# How to extrapolate an energy, and what the two settings do

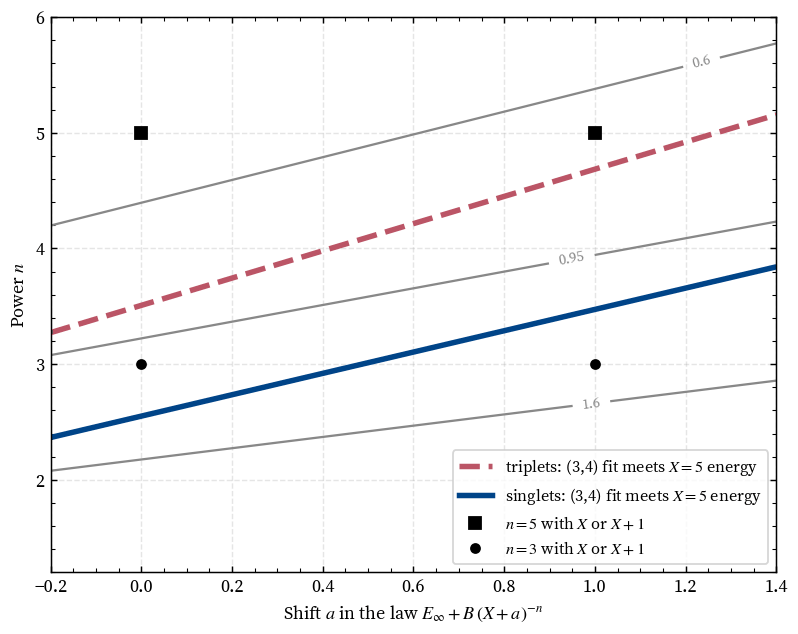

A computer describes the electrons of a neon atom with a limited set of mathematical functions. Bigger sets, numbered $X=3,4,5$, give lower energies, but the lowering never quite finishes. Extrapolation estimates the end point, $E_\infty$, by assuming that the remaining error shrinks as $B(X+a)^{-n}$, where $B$ sets its size.

The method has two settings. Raising the power $n$ makes the error die away faster, so less energy is still to come. Raising the shift $a$ does the opposite. The grey lines show the result: their labels say how many times the last gain, from $X=4$ to $X=5$, must be added again.

Which settings are right? Fit the law to sets 3 and 4, then see whether it predicts set 5. Along each coloured line it does: blue for electron pairs whose spins cancel (singlets), red for pairs whose spins add up (triplets). Above its line, a setting predicts too little lowering; below, too much. Now compare the two circles, the usual choice for singlets, with the blue line. Changing only the shift reverses the verdict.

Why a whole line of successes, and not one point? The law has four unknowns, $E_\infty$, $B$, $a$ and $n$, but there are only three energies. A larger shift can be paid for with a larger power.

The payment isn't exact, though. Follow the blue line to the right and watch its gap to the grey 0.95 line. The multiplier is drifting: it is 1.30 at $a=0$ and 1.13 at $a=1$. The last singlet gain was 0.0089 hartree, so the two end points differ by

$$(1.30-1.13)\times 0.0089 \approx 0.0015\ \text{hartree},$$

or about 4 kJ/mol. Both settings reproduce all three energies that went in, yet they disagree about the end point, the one number the extrapolation was meant to supply.